# Counting traps with two capacitances

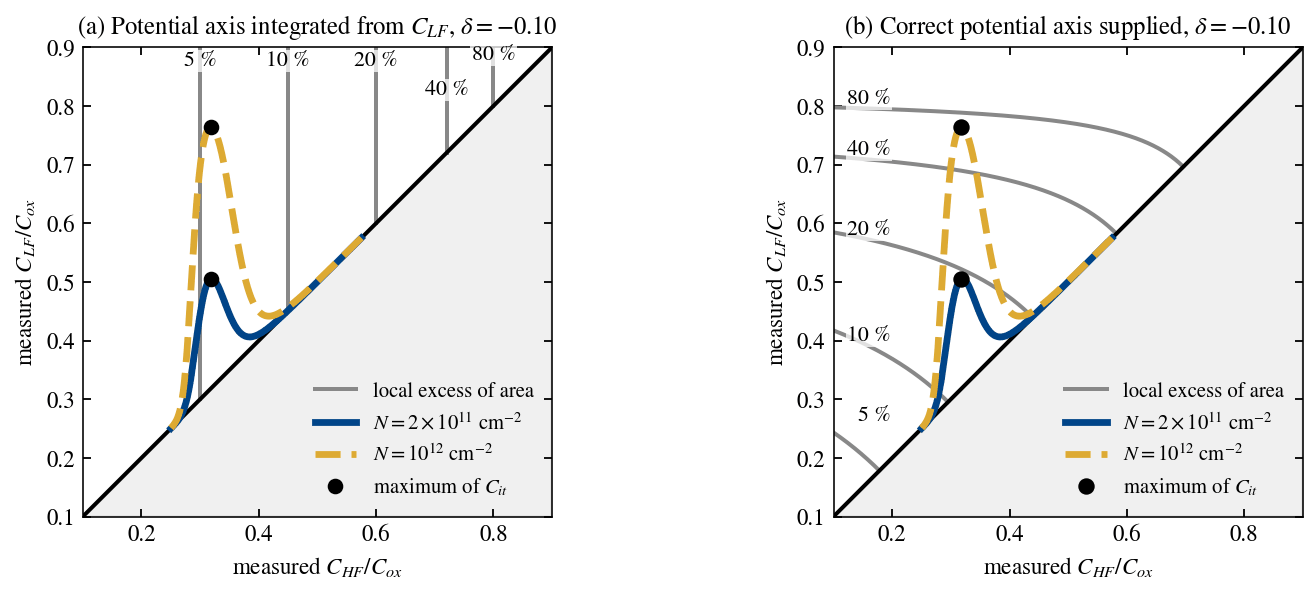

The coloured curves are calculated for a model silicon capacitor: metal, oxide, silicon. Electron traps sit where oxide meets silicon. In the model, all of them follow a slow voltage signal and none follows a fast one.

## From two readings to one count

Let $h=C_{HF}/C_{ox}$ and $l=C_{LF}/C_{ox}$ be the fast and slow capacitances, divided by that of the oxide. The oxide is in series with the silicon. Removing it leaves $h/(1-h)$ for silicon alone and $l/(1-l)$ for silicon plus traps. Their difference is the trap capacitance:

$$\frac{l-h}{(1-l)(1-h)}$$

On the black diagonal it is zero.

Capacitance times voltage step is charge, and charge counts trapped electrons. When the gate voltage rises slowly, the oxide takes a fraction $l$ of each step and the silicon surface gets $1-l$. Multiplying by this share cancels one bracket, so each gate step adds a count proportional to

$$\frac{l-h}{1-h}$$

## Now get the oxide wrong

Suppose the oxide capacitance is taken 10% too small ($\delta=-0.10$). Then $1-h$ becomes $1-h/0.9$, and the count grows by the factor

$$\frac{1-h}{1-h/0.9}$$

Only $h$ remains, so the grey lines of equal error in panel (a) must be vertical. The two black dots stand on one vertical because the fast signal ignores traps, however many there are. They therefore share one error, just above that of the nearest grey line.

In panel (b) the surface voltage is known correctly from elsewhere. The share $1-l$ is now right, but the trap capacitance still contains the wrong $1-l/0.9$. Nothing cancels, and a second factor appears:

$$\frac{1-l}{1-l/0.9}$$

Height now matters, and the lines bend over. For the lower dot, $l\approx0.50$ makes this factor about 1.13. Find the two grey lines that enclose the upper dot: five times as many traps have pushed it there.

Better knowledge of the voltage has made the count worse, because the wrong voltage steps were too small and partly offset a trap capacitance that was too large.